# Regrowth limit of amorphous GeSn in a flash: dropping the constant temperature

## Problem

An amorphous layer on a crystalline seed regrows through a planar epitaxial front of velocity $v$. Ahead of the front, grains nucleate at a rate $I$ per unit volume and grow isotropically with speed $g$. At constant temperature the thickness that regrows before random crystallisation takes over is

$$L_0=v\left(\frac{3}{\pi I g^3}\right)^{1/4}. \tag{1}$$

(a) Derive Eq. (1) and identify where the constant temperature enters.

(b) Find the condition that replaces it for a temperature history $T(t)$.

(c) Derive the first correction.

(d) Solve the case of a heating ramp in closed form.

(e) Evaluate the correction for a model of amorphous GeSn with 10 percent Sn under a flash.

(f) Decide whether a longer flash makes the correction smaller.

## Premises and conventions

1. The advance $z(t)$ of the front is measured from the initial interface toward the surface. The front stays planar and moves at $dz/dt=v$ up to the limit defined in premise 5.
2. Nuclei appear independently, at random positions and with zero size. None is present at the start.
3. The layer stays solid, its composition is uniform and fixed, and its temperature is uniform across its thickness.
4. The rates follow the temperature without delay. With Boltzmann's constant $k$, positive activation energies $E_v$ and $E_I$, and values $v_r$ and $I_r$ at a freely chosen reference temperature $T_r$,
$$v=v_r\exp\left[-\frac{E_v}{k}\left(\frac1T-\frac1{T_r}\right)\right],\qquad I=I_r\exp\left[-\frac{E_I}{k}\left(\frac1T-\frac1{T_r}\right)\right].$$
Grains and front share one activation energy, so that $g=\gamma v$ with a constant $\gamma$, taken in the range $0<\gamma\le1$.
5. The regrowth limit $L$ is the advance at which the extended crystallised fraction $X_{\rm ext}$ at the front reaches 1. The layer is thicker than $(1+\gamma)L$.

## (a) Where the constant temperature enters

A grain born at time $t'$ has, at time $t$, the radius

$$R(t,t')=\int_{t'}^{t}g\,dt''.$$

It covers a chosen point if it was born within the distance $R$ of that point. The mean number of such births is the extended fraction,

$$X_{\rm ext}(t)=\frac{4\pi}{3}\int^{t} I(t')\,R(t,t')^3\,dt', \tag{2}$$

where the integral runs from the start of the anneal. Equation (2) also counts births inside existing grains. These add no crystallised volume, because all grains grow at the same speed and such a grain stays inside its host. By the Poisson law the point is uncovered with probability $\exp(-X_{\rm ext})$. Premise 5 therefore places the limit where random grains have covered the fraction $1-1/e$ of the material just ahead of the front.

For a point on the front, $R=\gamma(z-z')$, where $z'=z(t')$. The sphere of possible birth sites reaches back to $z-\gamma(z-z')$, which is at least $z'$ because $\gamma\le1$. It reaches forward no farther than $(1+\gamma)z$, which is inside the layer by premise 5. Neither the front nor the surface cuts the sphere, so Eq. (2) applies at the front.

Now hold the temperature constant from $t=0$. This assumption is used three times: it takes $I$ out of the integral, it gives $R=g(t-t')$, and it gives $z=vt$. The first two uses yield

$$X_{\rm ext}=\frac{4\pi}{3}Ig^3\int_0^t(t-t')^3\,dt'=\frac{\pi}{3}Ig^3t^4 .$$

This reaches 1 at $t_0=[3/(\pi Ig^3)]^{1/4}$, and the third use gives $L_0=vt_0$, which is Eq. (1). With premise 4,

$$L_0(T)=\left(\frac{3v}{\pi\gamma^3 I}\right)^{1/4}=L_0(T_r)\exp\left[\frac{E_I-E_v}{4k}\left(\frac1T-\frac1{T_r}\right)\right]. \tag{3}$$

For $E_I>E_v$ the isothermal limit falls as the temperature rises.

## (b) An arbitrary temperature history

Since $v>0$, the advance increases monotonically and can replace time as the variable. Substituting $dt'=dz'/v$ and $R=\gamma(z-z')$ in Eq. (2) gives

$$X_{\rm ext}(z)=\frac{4\pi}{3}\gamma^3\int_0^z\frac{I}{v}\,(z-z')^3\,dz' .$$

Two of the three uses of constant temperature have dropped out. What remains is the ratio $I/v$, the number of births per unit volume and per unit advance of the front. Define

$$\varepsilon=\frac{E_I-E_v}{E_v}.$$

Premise 4 then gives $I/v=(I_r/v_r)(v/v_r)^{\varepsilon}$, and Eq. (3) gives $\tfrac{4\pi}{3}\gamma^3I_r/v_r=4/L_0(T_r)^4$. Hence

$$X_{\rm ext}(z)=\frac{4}{L_0(T_r)^4}\int_0^z\left(\frac{v(z')}{v_r}\right)^{\varepsilon}(z-z')^3\,dz'. \tag{4}$$

The right side increases with $z$, so $X_{\rm ext}=1$ has at most one root. Put $z'=uL$ and define, for any quantity $f$ recorded along the advance, the average

$$\langle f\rangle_L=\int_0^1 4(1-u)^3\,f(uL)\,du .$$

The weight $4(1-u)^3$ integrates to 1. Provided that the anneal lasts long enough for the root to be reached, the limit satisfies

$$\boxed{L=L_0(T_r)\,\Big\langle (v/v_r)^{\varepsilon}\Big\rangle_L^{-1/4}.} \tag{5}$$

Two consequences follow. For $\varepsilon=0$ the average is 1, and Eq. (1) holds for any temperature history that carries the front to $L_0$. For $\varepsilon\ne0$ the history enters through the factor $(v/v_r)^{\varepsilon}$. The weight $4(1-u)^3$ that multiplies this factor favours the early part of the advance, because early nuclei grow into the largest grains: $\langle u\rangle_L=1/5$, and the first half of the advance carries $15/16$ of the weight.

## (c) The first correction

Expand in $\varepsilon$ at fixed $v(t)$, $\gamma$ and $I_r$. Assume that the total advance available in the anneal exceeds $L_0(T_r)$ and that $\ln(v_r/v)$ has a finite mean square under the weight. Then

$$\Big\langle (v/v_r)^{\varepsilon}\Big\rangle_L=1-\varepsilon\Big\langle\ln\frac{v_r}{v}\Big\rangle_L+O(\varepsilon^2).$$

By Eq. (5), $L-L_0$ is of order $\varepsilon$. Replacing $L$ by $L_0$ in the average on the right therefore changes the result at order $\varepsilon^2$. Raising to the power $-1/4$ gives

$$\boxed{L=L_0(T_r)\left[1+\delta_1+O(\varepsilon^2)\right],\qquad \delta_1=\frac{\varepsilon\Lambda}{4},\qquad \Lambda=\Big\langle\ln\frac{v_r}{v}\Big\rangle_{L_0}.} \tag{6}$$

In terms of temperature,

$$\delta_1=\frac{E_I-E_v}{4k}\left\langle\frac1T-\frac1{T_r}\right\rangle_{L_0}.$$

Comparison with Eq. (3) shows that, to first order, the isothermal formula holds at the temperature $\bar T$ defined by $1/\bar T=\langle1/T\rangle_{L_0}$.

If $T_r$ is the peak temperature of a flash, then $v\le v_r$ throughout and $\Lambda>0$. The correction then has the sign of $E_I-E_v$. For $E_I>E_v$, the cooler start of the flash produces fewer nuclei per unit advance than the peak does, and the front travels farther than Eq. (1) at the peak temperature predicts.

## (d) A heating ramp

Let $1/T$ fall linearly with time from $t=-\infty$. Denote by $t_f$, $T_f$ and $v_f$ the time, temperature and front velocity at which the limit is reached. Then $v=v_f\,e^{a(t-t_f)}$ with a positive constant $a$, and integration gives $z=v/a$. The velocity is proportional to the advance, so $v/v_f=u$.

Choose $T_r=T_f$ in Eq. (5). The average is a beta integral,

$$\langle u^{\varepsilon}\rangle=4\int_0^1u^{\varepsilon}(1-u)^3\,du=\frac{24}{(1+\varepsilon)(2+\varepsilon)(3+\varepsilon)(4+\varepsilon)},$$

which converges because $E_I>0$ implies $\varepsilon>-1$. Therefore

$$L=F(\varepsilon)\,L_0(T_f),\qquad F(\varepsilon)=\left[\frac{(1+\varepsilon)(2+\varepsilon)(3+\varepsilon)(4+\varepsilon)}{24}\right]^{1/4}. \tag{7}$$

The logarithmic derivative at $\varepsilon=0$ gives

$$F=1+\frac{\varepsilon}{4}\left(1+\frac12+\frac13+\frac14\right)+O(\varepsilon^2)=1+\frac{25}{48}\,\varepsilon+O(\varepsilon^2).$$

This has the form of Eq. (6), with $\langle-\ln u\rangle=25/12$. The heating rate sets $T_f$ through $v(T_f)/a=L$, but it does not appear in $F$.

## (e) Size of the correction in the GeSn model

Take a layer 100 nm thick and a flash of the assumed shape

$$T(t)=\frac{T_p}{1+t^2/\tau^2},$$

with peak temperature $T_p$ = 850 K and half-width $\tau$ = 5 ms. Choose $T_r=T_p$. The alloy is represented by the assumed parameters below. The tin content enters through them, and all numerical results belong to this model.

| Assumed parameter | Value |
|---|---|
| Front velocity at the peak, $v_p$ | 100 nm/ms |
| Nucleation rate at the peak, $I_p$ | 2 × 10²⁰ cm⁻³ s⁻¹ |
| Speed ratio, $\gamma$ | 0.5 |
| Activation energy of growth, $E_v$ | 2.0 eV |
| Activation energy of nucleation, $E_I$ | 3.0 eV |

**Isothermal value.** At the peak temperature $t_0$ = 0.442 ms, and $L_p\equiv L_0(T_p)$ = 44.2 nm. The expansion parameter is $\varepsilon$ = 0.50.

**Motion of the front.** Since $1/T-1/T_p=t^2/(\tau^2T_p)$, the velocity is a Gaussian in time:

$$v=v_p\,e^{-x^2},\qquad x=\frac tw,\qquad w=\tau\sqrt{\frac{kT_p}{E_v}} .$$

Integration from $t=-\infty$ gives

$$z=Z\,p(x),\qquad p(x)=\tfrac12\,\mathrm{erfc}(-x),\qquad Z=\sqrt{\pi}\,v_p w .$$

Here $Z$ is the advance that the whole flash would produce in an unlimited layer without nucleation. The values are $w$ = 0.957 ms and $Z$ = 170 nm, so $Z>L_p$, as part (c) requires.

**First order.** Put $p_0=L_p/Z$ and define $x_0$ by $p(x_0)=p_0$. At the scaled time $y$ one has $u=p(y)/p_0$ and $\ln(v_p/v)=y^2$, so Eq. (6) becomes

$$\Lambda=\frac{4}{\sqrt\pi\,p_0^4}\int_{-\infty}^{x_0}y^2e^{-y^2}\left[p_0-p(y)\right]^3dy. \tag{8}$$

With $p_0$ = 0.261 and $x_0$ = −0.453, numerical integration gives $\Lambda$ = 1.74. The first correction is $\delta_1$ = 21.7 percent, which gives a limit of 53.8 nm. The corresponding temperature, $\bar T=T_p/(1+\Lambda kT_p/E_v)$, is 799 K, or 51 K below the peak.

**All orders in $\varepsilon$.** By Eq. (4), the limit is reached at the scaled time $x_f$ that solves

$$\frac{4}{\sqrt\pi\,p_0^4}\int_{-\infty}^{x_f}e^{-(1+\varepsilon)y^2}\left[p(x_f)-p(y)\right]^3dy=1. \tag{9}$$

The root is $x_f$ = −0.349, before the peak, where the temperature is $T_f$ = 846 K. The limit is $L=Z\,p(x_f)$ = 52.7 nm, and the full correction $\delta=L/L_p-1$ is 19.2 percent. The terms beyond first order thus lower the correction by 2.6 percentage points. Premise 5 is met, since $(1+\gamma)L$ = 79.0 nm is less than the layer thickness.

**Bounds.** For this flash $dv/dz=d\ln v/dt=-2t/w^2$ decreases along the advance. The function $v(z)$ is therefore concave, and it vanishes at $z=0$, so $v(uL)\ge u\,v_f$. Also $v\le v_p$. For $\varepsilon>0$, inserting these two inequalities in Eq. (5), with $T_r=T_f$ and $T_r=T_p$ respectively, gives

$$L_0(T_p)\le L\le F(\varepsilon)\,L_0(T_f). \tag{10}$$

Here $F$ = 1.25 and $L_0(T_f)$ = 44.9 nm. The bounds are 44.2 nm and 56.2 nm, and they enclose the solution of Eq. (9).

## (f) Dependence on the length of the flash

At fixed peak temperature, Eq. (8) depends on $\tau$ through $p_0\propto1/\tau$. Written as an average, it reads $\Lambda=\int_0^1 4(1-u)^3y^2\,du$, with $y$ fixed by $p(y)=up_0$. For $p_0\le1/2$ each such $y$ is negative, and lowering $p_0$ makes it more negative. In this range $\Lambda$ increases with $\tau$: in a longer flash the front covers the distance $L_p$ farther down the rising flank, at lower temperatures.

Equations (8) and (9) give the following values for three half-widths. Premise 5 is met in each case.

| $\tau$ (ms) | $Z$ (nm) | $x_f$ | $\Lambda$ | $\delta_1$ (percent) | $\delta$ (percent) | $L$ (nm) |
|---|---|---|---|---|---|---|
| 2 | 67.8 | 0.415 | 1.05 | 13.1 | 10.7 | 48.9 |
| 5 | 170 | −0.349 | 1.74 | 21.7 | 19.2 | 52.7 |
| 10 | 339 | −0.688 | 2.31 | 28.9 | 26.8 | 56.1 |

The limit is reached after the peak in the shortest flash and before the peak in the other two. In all three the first-order term exceeds the full correction, and both grow with $\tau$.

Setting the extended fraction of Eq. (4) equal to 1 fixes each of these limits, and the figure shows $X_{\rm ext}(z)$ for the three flashes, with $T_p$ = 850 K and $\varepsilon$ = 0.50 held fixed, beside the isothermal curve $(z/L_p)^4$. The longer the flash, the lower its curve lies and the farther it is from the isothermal one. The crossing of $X_{\rm ext}=1$ moves from $L_p$ = 44.2 nm at constant temperature to 48.9 nm in the shortest flash and 56.1 nm in the longest.

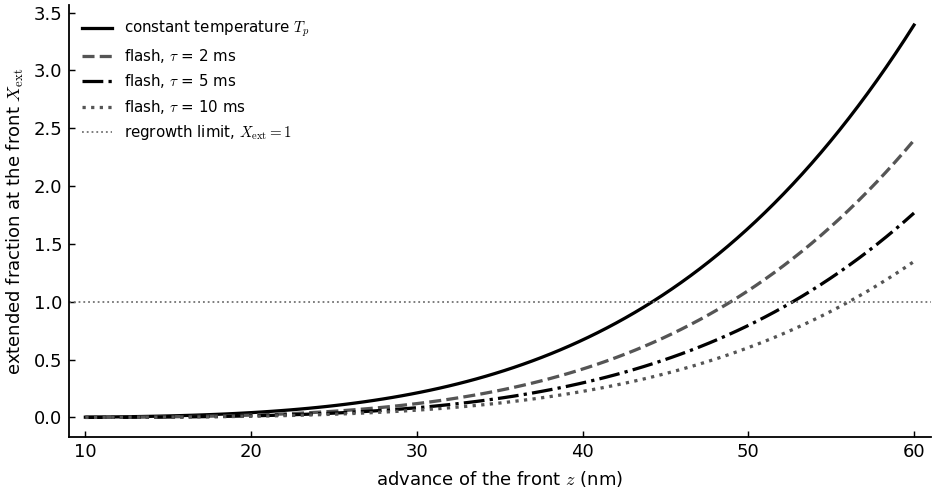

**Answer.** A longer flash does not restore Eq. (1) at the peak temperature. For the model flash of half-width 5 ms, dropping the constant temperature raises the regrowth limit from 44.2 nm to 52.7 nm. This is an increase of 19.2 percent, for which the first correction, Eq. (6), gives 21.7 percent.